# Products of cubic spinor irreps and the two g factors of a Γ8 quartet

## Statement

Let the Hamiltonian of a system with half-integer spin be invariant under the tetrahedral group $T_d$ and under time reversal $\Theta$, with $\Theta^2=-1$. This is the symmetry of a lattice site in the diamond structure, such as the site of a substitutional Ga acceptor in Ge. By convention an improper operation $R$ acts on spinors and axial vectors as the proper rotation $-R$. This maps $T_d$ onto the cubic group $O$, so the results hold for $O$ too.

The single-valued irreducible representations (irreps) are $A_1,A_2,E,T_1,T_2$, with an axial vector in $T_1$. The spinor irreps of the double group are $\Gamma_6$ (spin 1/2), $\Gamma_7=A_2\times\Gamma_6$ and $\Gamma_8$ (spin 3/2).

**Products.** With braces for the antisymmetric and square brackets for the symmetric part of a square,

$$
\begin{aligned}
\Gamma_6\times\Gamma_6=\Gamma_7\times\Gamma_7&=\{A_1\}+[T_1],\\
\Gamma_6\times\Gamma_7&=A_2+T_2,\\
\Gamma_6\times\Gamma_8=\Gamma_7\times\Gamma_8&=E+T_1+T_2,\\
\Gamma_8\times\Gamma_8&=\{A_1+E+T_2\}+[A_2+2T_1+T_2].
\end{aligned}\tag{1}
$$

Within one level, the time-even Hermitian operators transform as the antisymmetric part and the time-odd ones as the symmetric part.

**Hamiltonian of a quartet.** Take an isolated $\Gamma_8$ level, with a basis that transforms like the spin-3/2 states $|m\rangle$, ordered $m=3/2,1/2,-1/2,-3/2$. Let $J_i$ be the dimensionless spin-3/2 matrices with Condon–Shortley phases, referred to the cubic axes. Define $P_i=J_i^2-\tfrac54$ and, for $i\ne j$, $Q_{ij}=(J_iJ_j+J_jJ_i)/\sqrt3$. To first order in a uniform magnetic field $\mathbf B$ and a uniform strain tensor $\varepsilon_{ij}$, the most general couplings are

$$H_B=\mu_B\Big(g_1\,\mathbf B\cdot\mathbf J+g_2\sum_iB_iJ_i^3\Big),\tag{2}$$

$$H_\varepsilon=a\,\mathrm{Tr}\,\varepsilon+b\sum_iP_i\,\varepsilon_{ii}+d\sum_{i<j}Q_{ij}\,\varepsilon_{ij},\tag{3}$$

where $\mu_B$ is the Bohr magneton. There are two g factors because the time-odd $T_1$ occurs twice. There are three deformation potentials $a,b,d$, one each for $A_1$, $E$ and $T_2$.

**Levels.** For $\mathbf B=B\mathbf n$ with a unit vector $\mathbf n$, and no strain, the four energies are $\pm\mu_BBx_+$ and $\pm\mu_BBx_-$, where

$$x_\pm^2=\alpha^2+\beta^2\pm|\beta|\sqrt{4\alpha^2+3\kappa(\beta^2-4\alpha^2)},\tag{4}$$

$$\alpha=\tfrac12g_1+\tfrac{13}{8}g_2,\qquad\beta=g_1+\tfrac74g_2,\qquad\kappa=n_x^2n_y^2+n_y^2n_z^2+n_z^2n_x^2 .$$

Strain without a field leaves two Kramers doublets, separated by

$$\delta=2\Big[\tfrac12b^2\sum_{i<j}(\varepsilon_{ii}-\varepsilon_{jj})^2+d^2\sum_{i<j}\varepsilon_{ij}^2\Big]^{1/2}.\tag{5}$$

## Proof

### Characters

A rotation through the angle $\varphi$ has the character $\sum_me^{-im\varphi}$ for spin $j$. Each operation of $T_d$ corresponds to two elements of the double group, with angles $\varphi$ and $\varphi+2\pi$ and opposite spinor characters. The table lists the element with $0\le\varphi\le\pi$.

| | identity | $8C_3$ | $3C_2$ | $6S_4$ | $6\sigma_d$ |
|---|---|---|---|---|---|
| $\varphi$ | 0 | $2\pi/3$ | $\pi$ | $\pi/2$ | $\pi$ |
| $A_1$ | 1 | 1 | 1 | 1 | 1 |
| $A_2$ | 1 | 1 | 1 | −1 | −1 |
| $E$ | 2 | −1 | 2 | 0 | 0 |
| $T_1$ | 3 | 0 | −1 | 1 | −1 |
| $T_2$ | 3 | 0 | −1 | −1 | 1 |
| $\Gamma_6$ | 2 | 1 | 0 | $\sqrt2$ | 0 |
| $\Gamma_7$ | 2 | 1 | 0 | $-\sqrt2$ | 0 |
| $\Gamma_8$ | 4 | −1 | 0 | 0 | 0 |

Each spinor row has mean square 1 over the 24 operations and is therefore irreducible. The squared dimensions of the eight rows add up to 48, the order of the double group, so the list is complete.

In a product of two spinor irreps the two sign changes cancel, and the product is single-valued. If its character is $\chi$, it contains the irrep $\Gamma$ with multiplicity $\frac1{24}\sum_R\chi_\Gamma(R)\chi(R)$. The characters of $\Gamma_6\times\Gamma_6$, $\Gamma_6\times\Gamma_7$ and $\Gamma_6\times\Gamma_8$ are $(4,1,0,2,0)$, $(4,1,0,-2,0)$ and $(8,-1,0,0,0)$, which reduce as in (1). The products $\Gamma_7\times\Gamma_7$ and $\Gamma_7\times\Gamma_8$ repeat the first and the third.

The symmetric and antisymmetric parts of a square have the characters $\frac12(\chi(R)^2\pm\chi(R^2))$, where $R^2$ has the angle $2\varphi$. For both doublets $\chi(R^2)=(2,-1,-2,0,-2)$, which makes $A_1$ antisymmetric and $T_1$ symmetric. For $\Gamma_8$, $\chi(R^2)=(4,1,-4,0,-4)$. Its antisymmetric part is thus $(6,0,2,0,2)=A_1+E+T_2$, and its symmetric part is $(10,1,-2,0,-2)=A_2+2T_1+T_2$. This proves (1).

### Time reversal

Time reversal commutes with the group. By Schur's lemma it acts on a column of amplitudes as $\psi\to U\psi^*$, with $U|m\rangle=(-1)^{j-m}|{-m}\rangle$, up to a phase that can be absorbed in the basis. For half-integer $j$ one has $U^T=-U$, and each representation matrix $D$ obeys $UD^*=DU$.

Let $V$ be Hermitian, with $\Theta V\Theta^{-1}=\eta V$ and $\eta=\pm1$. Since $V^*=V^T$, this condition reads $UV^T=\eta VU$, and so

$$(VU)^T=-\eta\,VU .$$

Under $V\to DVD^\dagger$ the matrix $VU$ goes into $D(VU)D^T$, which is the transformation law of the square of the representation. The map $V\to VU$ is invertible. Time-even operators therefore span the antisymmetric square, and time-odd operators the symmetric square.

### The sixteen operators of the quartet

Define

$$Q_u=P_z,\qquad Q_v=\frac{P_x-P_y}{\sqrt3},\qquad K_i=\frac{4J_i^3-7J_i}{3}.$$

Here $Q_u=\mathrm{diag}(1,-1,-1,1)$ and $K_z=\mathrm{diag}(1,-1,1,-1)$. The matrix $Q_v$ exchanges $m=3/2$ with $-1/2$ and $m=1/2$ with $-3/2$, and $K_x$ exchanges $m$ with $-m$. Multiplying out the matrices gives three rules:

- The five quadrupole matrices $Q_u,Q_v,Q_{yz},Q_{zx},Q_{xy}$ square to 1 and anticommute with one another.
- The three $K_i$ square to 1, anticommute with one another, and commute with $Q_u$ and $Q_v$.
- $J_i=K_i(\tfrac12+P_i)$ and $J_i^3=K_i(\tfrac{13}8+\tfrac74P_i)$.

The rotations of $O$ permute the $J_i$ up to signs. Hence $J_i^3$ transforms like $J_i$, and the operators fall into the following sets.

| Time parity | Irrep | Operators |
|---|---|---|
| even | $A_1$ | $1$ |
| even | $E$ | $Q_u,\ Q_v$ |
| even | $T_2$ | $Q_{yz},\ Q_{zx},\ Q_{xy}$ |
| odd | $T_1$ | $J_x,\ J_y,\ J_z$ |
| odd | $T_1$ | $J_x^3,\ J_y^3,\ J_z^3$ |
| odd | $T_2$ | $K_z(P_x-P_y)$ and cyclic permutations |
| odd | $A_2$ | $iQ_uQ_v$ |

All five single-valued irreps are real. A perturbation in one of them therefore forms one invariant with each operator set of the same irrep and time parity, and none with the other sets.

The field is a time-odd $T_1$ and finds two sets, which gives (2). Strain is time-even. Its trace is $A_1$, its two traceless diagonal combinations are $E$, and its three shears are $T_2$. Each finds one set, which gives (3).

The same count gives a $\Gamma_6$ or $\Gamma_7$ doublet one isotropic g factor and no strain splitting. The field has no matrix element between $\Gamma_6$ and $\Gamma_7$, because their product contains no $T_1$.

### Eigenvalues

By the third rule, $H_B=\mu_BB\,h$ with $h=\sum_in_iK_i(\alpha+\beta P_i)$. From $P_z=Q_u$ and $P_{x,y}=-\tfrac12Q_u\pm\tfrac{\sqrt3}2Q_v$ it follows that $P_i^2=1$. For $i\neq j$ it also follows that $P_iP_j+P_jP_i=-1$ and $[P_i,P_j]=\pm\sqrt3\,Q_uQ_v$. Then

$$h^2=\alpha^2+\beta^2+2\alpha\beta\sum_in_i^2P_i+\beta^2\sum_{i<j}n_in_jK_iK_j[P_i,P_j].$$

The last two terms are traceless and anticommute. Their squares are $4\alpha^2\beta^2(1-3\kappa)$ and $3\beta^4\kappa$. So $h^2$ has each of the values (4) twice. Time reversal turns $h$ into $-h$, so the eigenvalues of $h$ come in opposite pairs, as stated.

Since $\beta^2-4\alpha^2=-\tfrac32g_2(2g_1+5g_2)$, the levels depend on the field direction unless $g_2=0$, $g_1=-\tfrac52g_2$ or $g_1=-\tfrac74g_2$.

The traceless part of (3) is a linear combination of the five anticommuting quadrupole matrices. Its square is the sum of the squared coefficients, which gives (5).

## A twelve-state model of the acceptor

### Definition

The model describes the hole bound to Ga in Ge, and all energies are hole energies. Its basis consists of four band-edge states $|m\rangle$, assumed to form a $\Gamma_8$ quartet, multiplied by three real orthonormal envelope functions. The envelope $s$ has symmetry $A_1$. The pair $u\propto3z^2-r^2$, $v\propto\sqrt3(x^2-y^2)$ has symmetry $E$ and transforms like $Q_u,Q_v$.

An invariant coupling through the quadrupole matrices can link $s$ to envelopes of symmetry $E$ or $T_2$, so the pair is the smallest addition of this kind. The Hamiltonian is

$$H_0=\sum_{\gamma=u,v}\Big(\Delta\,|\gamma\rangle\langle\gamma|+\lambda\big(|\gamma\rangle\langle s|+|s\rangle\langle\gamma|\big)Q_\gamma\Big),$$

with assumed parameters $\Delta>0$ and $\lambda>0$. It is invariant under $T_d$ and time reversal.

Field and strain are taken to act on the band index alone. The field term is $\mu_Bg_0\mathbf B\cdot\mathbf J$, with no $J_i^3$ part, and the strain term is (3) with constants $a_0,b_0,d_0$. These four constants are also assumed parameters. The orbital moment of the envelopes is a $T_1$ operator and has no elements among $s,u,v$, because $(A_1+E)\times(A_1+E)=2A_1+A_2+3E$.

### Solution

Introduce the orthonormal states

$$|\phi_m^\pm\rangle=\frac{|u\rangle\,Q_u|m\rangle\pm|v\rangle\,Q_v|m\rangle}{\sqrt2}.$$

Because $Q_u^2=Q_v^2=1$, the four $|\phi_m^-\rangle$ are eigenstates of $H_0$ with energy $\Delta$. Each $|\phi^+_m\rangle$ couples to $|s\rangle|m\rangle$ with the matrix element $\sqrt2\lambda$. The four identical $2\times2$ blocks give two quartets, at

$$\mathcal E_\pm=\tfrac12\Big(\Delta\pm\sqrt{\Delta^2+8\lambda^2}\Big).$$

The ground quartet is

$$|\psi_m\rangle=\sqrt{1-w}\,|s\rangle|m\rangle-\sqrt w\,|\phi_m^+\rangle,\qquad w=\frac12\Big(1-\frac{\Delta}{\sqrt{\Delta^2+8\lambda^2}}\Big),$$

with $0<w<\tfrac12$. The combination $|u\rangle Q_u+|v\rangle Q_v$ is invariant, so $|\psi_m\rangle$ transforms like $|m\rangle$, as the convention of (2) requires. The characters give $E\times\Gamma_8=\Gamma_6+\Gamma_7+\Gamma_8$, so the four states at $\Delta$ form $\Gamma_6+\Gamma_7$.

An operator $X$ on the band index has, within the ground quartet, the matrix

$$X_{\rm eff}=(1-w)X+w\bar X,\qquad\bar X=\tfrac12(Q_uXQ_u+Q_vXQ_v).$$

The multiplication rules give $\bar X=X$ for $1$ and $K_i$, $\bar X=0$ for $P_i$ and $K_iP_i$, and $\bar X=-X$ for $Q_{ij}$. In particular

$$\bar J_i=\tfrac12K_i=\tfrac23J_i^3-\tfrac76J_i .$$

The projected couplings therefore have the forms (2) and (3), with

$$g_1=g_0\big(1-\tfrac{13}6w\big),\qquad g_2=\tfrac23g_0w,\tag{6}$$

$$a=a_0,\qquad b=(1-w)\,b_0,\qquad d=(1-2w)\,d_0 .\tag{7}$$

In (4) this means $\alpha=g_0/2$ and $\beta=g_0(1-w)$.

### Numbers

Take the assumed values $\Delta$ = 8 meV, $\lambda$ = 3 meV, $g_0$ = 2, $b_0$ = 2 eV and $d_0$ = 5 eV. The results below belong to this model and are not data for Ga in Ge.

The quartets lie at −1.83 meV and 9.83 meV, and $w$ = 0.157. Equations (6) and (7) give $g_1$ = 1.32, $g_2$ = 0.209, $b$ = 1.69 eV and $d$ = 3.43 eV.

The table gives the Zeeman energies in meV at $B$ = 1 T. The columns headed "full" come from diagonalising the $12\times12$ matrix with the field included. They are half the separations of the outer pair and of the inner pair among its four lowest eigenvalues.

| Field along | $\kappa$ | $\mu_BBx_+$ | full | $\mu_BBx_-$ | full |
|---|---|---|---|---|---|
| [001] | 0 | 0.1555 | 0.1555 | 0.03971 | 0.03970 |
| [110] | 1/4 | 0.1512 | 0.1512 | 0.05364 | 0.05364 |
| [111] | 1/3 | 0.1497 | 0.1497 | 0.05788 | 0.05788 |

At this field, (4) and the full diagonalisation agree to one part in a thousand.

The inner pair carries most of the anisotropy: its splitting grows by 46% from [001] to a maximum along [111], while that of the outer pair falls by only 3.7%. The curves show $\mu_BBx_\pm$ from (4), with $g_1$ = 1.32, $g_2$ = 0.209 and $B$ = 1 T, as the field turns through the angle $\theta$ from [001] to [110], so that $\kappa=\sin^2\theta-\tfrac34\sin^4\theta$. The points are the "full" values of the table.

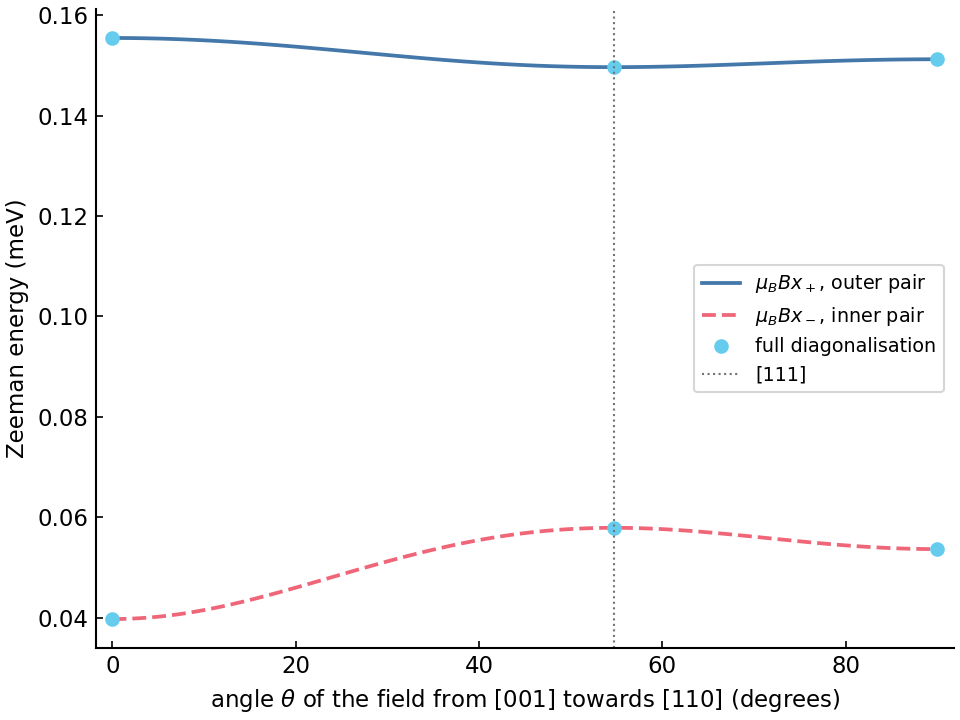

For a uniaxial stress $\sigma$ along [001], Hooke's law gives $\varepsilon_{xx}=\varepsilon_{yy}$, $\varepsilon_{zz}-\varepsilon_{xx}=\sigma/(C_{11}-C_{12})$ and no shear. Along [111] the diagonal strains are equal and each shear is $\sigma/(6C_{44})$. Equation (5) becomes

$$\delta_{[001]}=\frac{2|b\sigma|}{C_{11}-C_{12}},\qquad\delta_{[111]}=\frac{|d\sigma|}{\sqrt3\,C_{44}} .$$

The elastic constants of Ge are $C_{11}$ = 129 GPa, $C_{12}$ = 48 GPa and $C_{44}$ = 67 GPa (compiled values, Råsander 2015). At $\sigma$ = 5 MPa the model's splittings are 0.208 meV along [001] and 0.148 meV along [111].

## Comparison with the general statement

The time-even irreps $A_1$, $E$ and $T_2$ occur once each in (1). Mixing of the envelopes can therefore rescale each strain operator but cannot change its form, and (7) gives the three scale factors.

The time-odd $T_1$ occurs twice, and the model scales its two sets differently: $K_i$ by 1 and $K_iP_i$ by $1-w$. The projection of $J_i=\tfrac12K_i+K_iP_i$ is then no longer proportional to $J_i$, and $g_2$ appears although the band states have no such term. For $g_0\ne0$ the splitting is anisotropic, with $x_-=|g_0|(\tfrac12-w)$ along [001] and $x_-=|g_0|/2$ along [111].

The Jacobian of (6) is $\partial(g_1,g_2)/\partial(g_0,w)=\tfrac23g_0$. For $g_0\neq0$ the model thus covers an open region of the $(g_1,g_2)$ plane, and symmetry imposes no relation between the two g factors.

Among the four states $|\phi_m^-\rangle$ the matrix of $J_i$ is $\bar J_i=K_i/2$. Since $(\mathbf n\cdot\mathbf K)^2=1$, their first-order Zeeman shifts are $\pm\tfrac12g_0\mu_BB$, each twice, for every field direction. This isotropy is what (1) requires of $\Gamma_6+\Gamma_7$, with one $T_1$ in the square of each doublet and none in $\Gamma_6\times\Gamma_7$.